# Optimum sheet resistance for thermal emission from a pellicle

A pellicle is a free-standing membrane placed in front of an extreme-ultraviolet (EUV) mask. It absorbs part of the EUV beam, and in the model treated here it disposes of that power by emitting infrared radiation from its two faces. Its temperature at a given heat load is then set by its emissivity. We derive the emissivity of a thin conducting membrane, such as a metal film or a network of conducting carbon nanotubes, as a function of its sheet resistance. We then find the sheet resistance that maximises the emissivity and carry the result into the heat balance.

## 1. Premises and conventions

The derivation rests on five premises, which also define its range of validity.

1. **Geometry.** The membrane is flat and laterally unbounded. It lies in the plane $z=0$ and has vacuum on both sides.
2. **Homogeneity.** Any internal structure, such as the mesh of a nanotube network, is much finer than the wavelengths of the thermal radiation. The membrane is described as a uniform layer of thickness $d$ and effective conductivity $\sigma$, the same in every direction within the plane. Its sheet resistance is $R_s=1/(\sigma d)$.
3. **Ohmic response.** The conductivity is real and independent of frequency over the thermal spectrum. The membrane is non-magnetic, and its whole electrical response is this in-plane conduction current. The model contains no further polarisation, either in the plane or normal to it.
4. **Thinness.** The thickness is much smaller than the vacuum wavelength $\lambda$ and the skin depth $\delta=\sqrt{2/(\mu_0\sigma\omega)}$, where $\omega=2\pi c/\lambda$.
5. **Thermal state.** The membrane has a uniform temperature $T$, and its charge carriers are in thermal equilibrium at that temperature. The value of $R_s$ is the one that holds at $T$.

We use SI units. Fields are complex peak amplitudes with the time factor $e^{-i\omega t}$. The impedance of free space is $Z_0=\mu_0c=1/(\varepsilon_0c)$, equal to 376.7 Ω. Sheet resistances are given in ohms, meaning ohms per square. The membrane enters the problem through its dimensionless sheet conductance

$$
y=\frac{Z_0}{R_s}=Z_0\sigma d. \tag{1}
$$

Every emissivity below refers to **one face** of the membrane. The second face is counted separately in the heat balance.

The route to the emissivity passes through absorption. We first calculate the fraction of an incident infrared wave that the sheet absorbs, and then convert it to an emissivity with Kirchhoff's law.

## 2. Boundary conditions at a conducting sheet

Consider a plane wave travelling along $z$. Let $E(z)$ be its electric field along the unit vector $\hat{\mathbf x}$, and $H(z)$ its magnetic field along $\hat{\mathbf z}\times\hat{\mathbf x}$. Inside the layer, Faraday's law and the Ampère–Maxwell law read

$$
\frac{dE}{dz}=i\omega\mu_0H,\qquad
\frac{dH}{dz}=-(\sigma-i\omega\varepsilon_0)E. \tag{2}
$$

Outside the layer the same equations hold with $\sigma=0$. Their solutions there are a wave travelling towards $+z$, for which $H=E/Z_0$, and a wave travelling towards $-z$, for which $H=-E/Z_0$.

Integrate both equations across the layer and let $d$ tend to zero while $\sigma d=1/R_s$ stays fixed. The fields remain finite, so the terms containing $\omega\mu_0d$ and $\omega\varepsilon_0d$ vanish. The conduction term survives, and we obtain

$$
E(0^+)=E(0^-),\qquad H(0^-)-H(0^+)=K=\frac{E(0)}{R_s}. \tag{3}
$$

Here $K$ is the sheet current per unit width. The electric field is continuous through the sheet, while the magnetic field jumps by the current that the sheet carries. Section 6 shows that premise 4 is the condition for taking this limit.

If the membrane consists of several conducting layers within the thickness $d$, all of them experience the same field $E(0)$. Their currents add, and so do their values of $y$.

## 3. Reflection, transmission and absorption

Let a wave of amplitude $E_0$ arrive from $z<0$. Write the reflected amplitude as $rE_0$ and the transmitted amplitude as $tE_0$. On the two sides of the sheet the fields are

$$
E(0^-)=(1+r)E_0,\qquad H(0^-)=\frac{(1-r)E_0}{Z_0},
$$

$$
E(0^+)=tE_0,\qquad H(0^+)=\frac{tE_0}{Z_0}.
$$

The minus sign in $H(0^-)$ appears because the reflected wave travels backwards. Inserting these fields in (3) and multiplying the second condition by $Z_0/E_0$ gives

$$
1+r=t,\qquad 1-r-t=yt. \tag{4}
$$

The first equation gives $r=t-1$. The second then becomes $2-2t=yt$, so that

$$
t=\frac{2}{2+y},\qquad r=-\frac{y}{2+y}. \tag{5}
$$

A wave of amplitude $E_0$ in vacuum carries the mean power $|E_0|^2/(2Z_0)$ per unit area. Since there is vacuum on both sides, the reflected and transmitted fractions of the power are $|r|^2$ and $|t|^2$. By energy conservation the remainder is the absorptance:

$$
A(y)=1-|r|^2-|t|^2=\frac{(2+y)^2-y^2-4}{(2+y)^2}=\frac{4y}{(2+y)^2}. \tag{6}
$$

The same result follows from the Joule heat. The field in the sheet is $tE_0$, so the mean power dissipated per unit area is $|tE_0|^2/(2R_s)$. Dividing by the incident power gives

$$
A=\frac{Z_0}{R_s}\,|t|^2=y\,|t|^2=\frac{4y}{(2+y)^2}.
$$

This form displays two competing effects. Raising the conductance increases the dissipation at a given field, through the factor $y$. It also reduces the field in the sheet, through the factor $|t|^2$. For $y\ll2$ the sheet transmits most of the wave and $A\approx y$. For $y\gg2$ it reflects most of the wave and $A\approx4/y$.

## 4. From absorptance to emissivity

The emissivity is the radiance emitted by a surface divided by the radiance of a black body at the same temperature. Kirchhoff's law states that, for a body at uniform temperature with a linear, reciprocal response, the emissivity at a given frequency, direction and polarisation equals the absorptance for radiation arriving from that direction with that frequency and polarisation. Premise 5 supplies the uniform temperature, and the ohmic response of premises 2 and 3 is linear and reciprocal.

The emissivity along the normal is therefore

$$
\boxed{\;\varepsilon_n=\frac{4y}{(2+y)^2},\qquad y=\frac{Z_0}{R_s}\;} \tag{7}
$$

The frequency does not appear in (7). The sheet is thus a grey emitter: averaging over the Planck spectrum returns the same value. The thickness and the conductivity enter through their product, so two membranes that satisfy the premises and have equal sheet resistance have equal emissivity.

## 5. The optimum

### Position and height

Differentiating (7) gives

$$
\frac{d\varepsilon_n}{dy}=\frac{4(2+y)-8y}{(2+y)^3}=\frac{4(2-y)}{(2+y)^3}.
$$

The derivative is positive for $y<2$ and negative for $y>2$. The global maximum therefore lies at $y=2$:

$$
\boxed{\;R_s=\frac{Z_0}{2},\qquad \varepsilon_{n,\max}=\frac12\;} \tag{8}
$$

The optimum sheet resistance is 188 Ω. At this point (5) gives $t=1/2$ and $r=-1/2$. The sheet reflects one quarter of the incident power, transmits one quarter and absorbs one half.

### Why the optimum is half of the free-space impedance

From (5), $r=-yt/2$, so the reflected amplitude is $rE_0=-Z_0K/2$. This is the field radiated by the sheet current. The total field in the sheet is the incident field plus this radiated field, and by Ohm's law it also equals $R_sK$:

$$
R_sK=E_0-\frac{Z_0}{2}K,\qquad\text{so}\qquad K=\frac{E_0}{R_s+Z_0/2}.
$$

The current is thus driven through the sheet resistance in series with a radiation resistance $Z_0/2$. The factor 1/2 arises because the current radiates into two half-spaces, each of impedance $Z_0$, which load it in parallel. The dissipated power $R_s|K|^2/2$ is greatest when the sheet resistance matches this radiation resistance.

### Why the maximum is one half

The ceiling follows from the continuity of the electric field. With $t=1+r$ and any complex $r$,

$$
A=1-|r|^2-|1+r|^2=\frac12-2\left|r+\frac12\right|^2\le\frac12. \tag{9}
$$

Ohm's law was not used in (9). The bound therefore also holds if premise 3 is relaxed to allow a complex sheet conductance. Equality requires $r=-1/2$, which by (5) means the real value $y=2$. Adding a reactive part to the conductance cannot raise the emissivity above one half.

### Width of the optimum

Because $(y+2)^2-(y-2)^2=8y$, equation (7) can be written as

$$
\varepsilon_n=\frac12\left[1-\left(\frac{y-2}{y+2}\right)^2\right]. \tag{10}
$$

Replacing $y$ by $4/y$ reverses the sign of the inner fraction and leaves $\varepsilon_n$ unchanged. A sheet resistance that is too high by some factor costs as much emissivity as one that is too low by the same factor.

For a factor of two, $y=1$ or $y=4$, the inner fraction has magnitude 1/3 and $\varepsilon_n=4/9$. Any sheet resistance between 94.2 Ω and 377 Ω therefore gives at least 8/9 of the maximum normal emissivity.

## 6. The sheet as the limit of a layer of finite thickness

To see where premise 4 enters, we solve (2) without taking the limit. Define $\kappa=\omega d/c=2\pi d/\lambda$ and measure position in units of the thickness, $\zeta=z/d$. Equations (2) become

$$
\frac{d}{d\zeta}\begin{pmatrix}E\\ Z_0H\end{pmatrix}
=M\begin{pmatrix}E\\ Z_0H\end{pmatrix},\qquad
M=\begin{pmatrix}0&i\kappa\\ i\kappa-y&0\end{pmatrix}.
$$

The square of $M$ is $-\varphi^2$ times the unit matrix, with $\varphi^2=\kappa^2+iy\kappa$. Since $y\kappa=\mu_0\sigma\omega d^2=2d^2/\delta^2$, this is

$$
\varphi^2=\left(\frac{2\pi d}{\lambda}\right)^2+2i\left(\frac{d}{\delta}\right)^2. \tag{11}
$$

The fields at the entrance face follow from those at the exit face by multiplication with $e^{-M}$. Collecting the even and odd powers in the exponential series gives $e^{-M}=\cos\varphi-SM$, where $S=\sin\varphi/\varphi$ and the first term multiplies the unit matrix.

In units of $E_0$, the pair $(E,Z_0H)$ equals $(1+r,\,1-r)$ at the entrance and $(t,\,t)$ at the exit. Hence

$$
1+r=t\,(\cos\varphi-i\kappa S),\qquad
1-r=t\,[\cos\varphi+(y-i\kappa)S].
$$

Adding the two equations gives $t$, and subtracting them gives $r$:

$$
t=\frac{2}{2\cos\varphi+(y-2i\kappa)S},\qquad r=-\frac{ySt}{2}. \tag{12}
$$

When $d\ll\lambda$ and $d\ll\delta$, both $\kappa$ and, by (11), $|\varphi|$ are small. In that limit $\cos\varphi$ and $S$ tend to 1, and (12) reduces to (5). The two inequalities of premise 4 are thus the conditions that turn the layer into a sheet.

## 7. Emission into all directions

A heat balance needs the power emitted into the whole hemisphere, so we extend (6) to oblique incidence.

### Oblique incidence

Let $\theta$ be the angle from the normal and write $\xi=\cos\theta$. With no polarisation normal to the sheet (premise 3), conditions (3) hold for the tangential field components. What changes is the ratio $Y$ of the tangential magnetic field to the tangential electric field in each plane wave.

- In **s polarisation** the electric field lies in the plane of the sheet and the magnetic field is tilted by $\theta$. Then $Y=\xi/Z_0$.
- In **p polarisation** the magnetic field lies in the plane of the sheet and the electric field is tilted by $\theta$. Then $Y=1/(\xi Z_0)$.

Define $r$ and $t$ as ratios of tangential electric fields. Equations (4) become $1+r=t$ and $Y(1-r-t)=t/R_s$. These are the earlier equations with $y$ replaced by $1/(YR_s)$, which is $y/\xi$ for s and $y\xi$ for p polarisation. The power flux normal to the sheet is $Y/2$ times the squared tangential electric amplitude, with the same $Y$ on both sides, so the absorptance is still $1-|r|^2-|t|^2$.

It is convenient to introduce $a=y/2=Z_0/(2R_s)$, which equals 1 at the optimum. Then (6) reads $A=2a/(1+a)^2$, and the two replacements give

$$
A_s=\frac{2a\xi}{(\xi+a)^2},\qquad A_p=\frac{2a\xi}{(1+a\xi)^2}. \tag{13}
$$

Replacing $a$ by $1/a$ turns each of these expressions into the other.

### Hemispherical emissivity

Black-body radiation is divided equally between the two polarisations. The power leaving a unit area into the solid angle $d\Omega$ carries the projection factor $\cos\theta$, whose integral over the hemisphere is $\pi$. Applying Kirchhoff's law to each direction and polarisation gives the hemispherical emissivity

$$
\varepsilon_h=\frac1\pi\int\frac{A_s+A_p}{2}\cos\theta\,d\Omega
=\int_0^1(A_s+A_p)\,\xi\,d\xi. \tag{14}
$$

For the s term we use the decomposition

$$
\frac{\xi^2}{(\xi+a)^2}=1-\frac{2a}{\xi+a}+\frac{a^2}{(\xi+a)^2}
$$

and integrate term by term:

$$
F(a)=\int_0^1A_s\,\xi\,d\xi
=2a\left[1-2a\ln\left(1+\frac1a\right)+\frac{a}{1+a}\right]. \tag{15}
$$

The p term is the same function of $1/a$. Therefore

$$
\varepsilon_h=F(a)+F(1/a). \tag{16}
$$

### The optimum is unchanged

Equation (16) is symmetric under $a\to1/a$, which makes $a=1$ a stationary point. To show that it is the global maximum, put $a=e^u$ and $\xi=e^{-v}$. The normal absorptance becomes

$$
g(u)=\frac{2e^u}{(1+e^u)^2}=\frac{1}{2\cosh^2(u/2)},
$$

an even function that decreases for $u>0$. In these variables $A_s=g(u+v)$ and $A_p=g(u-v)$, and the weight $\xi\,d\xi$ becomes $e^{-2v}dv$ with $v$ running from 0 to infinity. The two terms of (14) join into one integral:

$$
\varepsilon_h=\int_{-\infty}^{\infty}g(u+v)\,e^{-2|v|}\,dv.
$$

Differentiate with respect to $u$ and substitute $w=u+v$. Because $g'$ is odd, the negative half of the $w$ axis can be folded onto the positive half:

$$
\frac{d\varepsilon_h}{du}=\int_0^\infty g'(w)\left[e^{-2|w-u|}-e^{-2|w+u|}\right]dw.
$$

For $u>0$ and $w>0$ the bracket is positive, since $|w-u|<|w+u|$, while $g'(w)$ is negative. So $\varepsilon_h$ decreases for all $u>0$, and by symmetry it increases for all $u<0$. Its maximum lies at $a=1$, which is again $R_s=Z_0/2$. From (15), $F(1)=3-4\ln2$, so

$$
\varepsilon_{h,\max}=6-8\ln2. \tag{17}
$$

The numerical value is 0.455 per face.

A single peak at $R_s=Z_0/2$, or 188 Ω, is common to the normal emissivity (7) and the hemispherical emissivity (16), which are plotted against the sheet resistance, the only parameter on which they depend. On the logarithmic axis both curves are symmetric about this value. The hemispherical curve is lower at the peak, 0.455 against 1/2, but it is broader and lies above the normal curve far from the optimum on either side.

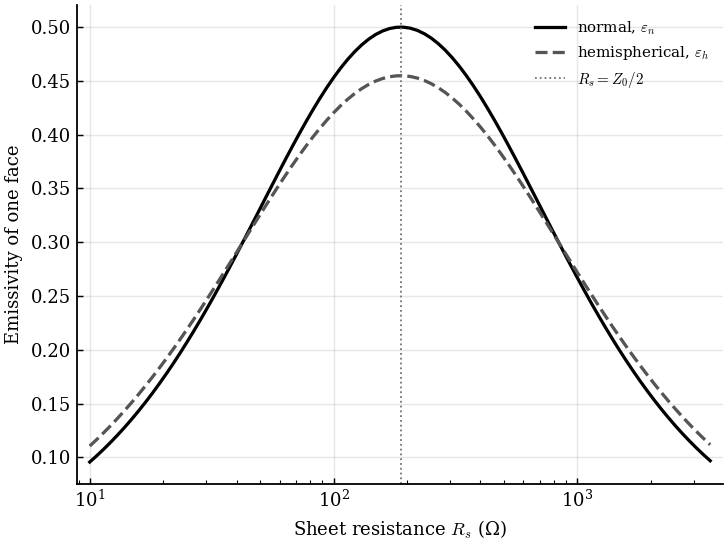

## 8. Heat balance of the pellicle

We add three premises for the thermal problem. The membrane is illuminated uniformly and steadily with EUV irradiance $I$. It exchanges heat by radiation alone, with no conduction to a gas or a frame. The surroundings on both sides are black and have temperature $T_0$.

Let $\eta$ be the fraction of $I$ that is deposited as heat, counting all passes of the beam through the membrane. It is a separate parameter, since premise 3 concerns the thermal spectrum and says nothing about EUV absorption.

By the Stefan–Boltzmann law, with constant $\sigma_{\mathrm{SB}}$, each face emits the power $\varepsilon_h\sigma_{\mathrm{SB}}T^4$ per unit area. Because the sheet is grey, each face also absorbs $\varepsilon_h\sigma_{\mathrm{SB}}T_0^4$ from the surroundings. In the steady state,

$$
\eta I=2\varepsilon_h\sigma_{\mathrm{SB}}\,(T^4-T_0^4),
$$

and therefore

$$
T=\left(T_0^4+\frac{\eta I}{2\varepsilon_h\sigma_{\mathrm{SB}}}\right)^{1/4}. \tag{18}
$$

At given $I$ and $T_0$, the temperature rises with the ratio $\eta/\varepsilon_h$. The best sheet resistance consequently depends on how the conductance is changed.

**Conductance changed at fixed EUV absorption.** With $\eta$ constant, the lowest temperature occurs at the highest emissivity, that is, at $R_s=Z_0/2$. The irradiance that can be carried at a prescribed temperature is proportional to $\varepsilon_h$.

**Conductance changed by adding absorbing material.** Suppose that $d\eta/dy>0$. For $y\ge2$ the numerator of $\eta/\varepsilon_h$ rises and the denominator does not, so the temperature increases with $y$. Any temperature minimum then lies at $y<2$, which means $R_s>Z_0/2$.

A special case is a membrane whose conductance and EUV absorption are both proportional to the amount of material, so that $\eta\propto a$. By (13), $A_s/a=2\xi/(\xi+a)^2$ and $A_p/a=2\xi/(1+a\xi)^2$ both decrease with $a$. Hence $\varepsilon_h/a$ decreases and $\eta/\varepsilon_h$ increases. In this case adding material raises the temperature at every sheet resistance, even where it improves the emissivity.

## 9. Numerical illustration: a model nanotube network

Take a free-standing network of conducting carbon nanotubes that obeys the premises above. Its parameters are assumed, and the results belong to this model. We assume an effective thickness of 20 nm, a starting sheet resistance of 750 Ω and an absorbed EUV fraction $\eta$ of 0.02. The operating conditions are an irradiance of 20 W/cm² and surroundings at 300 K. The heat load is then 0.40 W/cm².

First vary the conductance while holding the thickness and $\eta$ fixed. The table lists the starting network, the optimum, and two further assumed sheet resistances, one on either side. The columns follow from (1), (7), (16) and (18).

| $R_s$ (Ω) | $y$ | $\varepsilon_n$ | $\varepsilon_h$ | $T$ (K) |
|---|---|---|---|---|
| 2000 | 0.188 | 0.157 | 0.172 | 679 |
| 750 (start) | 0.502 | 0.321 | 0.317 | 588 |
| 188 (optimum) | 2 | 0.500 | 0.455 | 541 |
| 50 | 7.53 | 0.332 | 0.326 | 584 |

The most conductive network in the table runs hotter than the optimum one, because it lies on the reflecting side of the maximum.

We can check the thinness premise for the optimum network. By Wien's displacement law, the Planck spectrum per unit wavelength at 541 K peaks at 5.36 µm. At this wavelength the skin depth is 131 nm, so $d/\lambda$ is 0.0037 and $d/\delta$ is 0.15. The finite-thickness amplitudes (12) give a normal absorptance of 0.50008, which differs from the sheet value 1/2 by less than one part in a thousand.

Now suppose instead that the optimum sheet resistance is reached by adding tubes, with both $y$ and $\eta$ proportional to the amount of material. This takes 3.98 times the starting amount and raises $\eta$ to 0.0796. The emissivity reaches its maximum, but (18) gives 750 K, which is hotter than the starting network.

Reaching the same 188 Ω at unchanged EUV absorption lowers the temperature from 588 K to 541 K. Alternatively, the optimised network can carry 1.43 times the irradiance, or 28.7 W/cm², at the temperature of the starting network.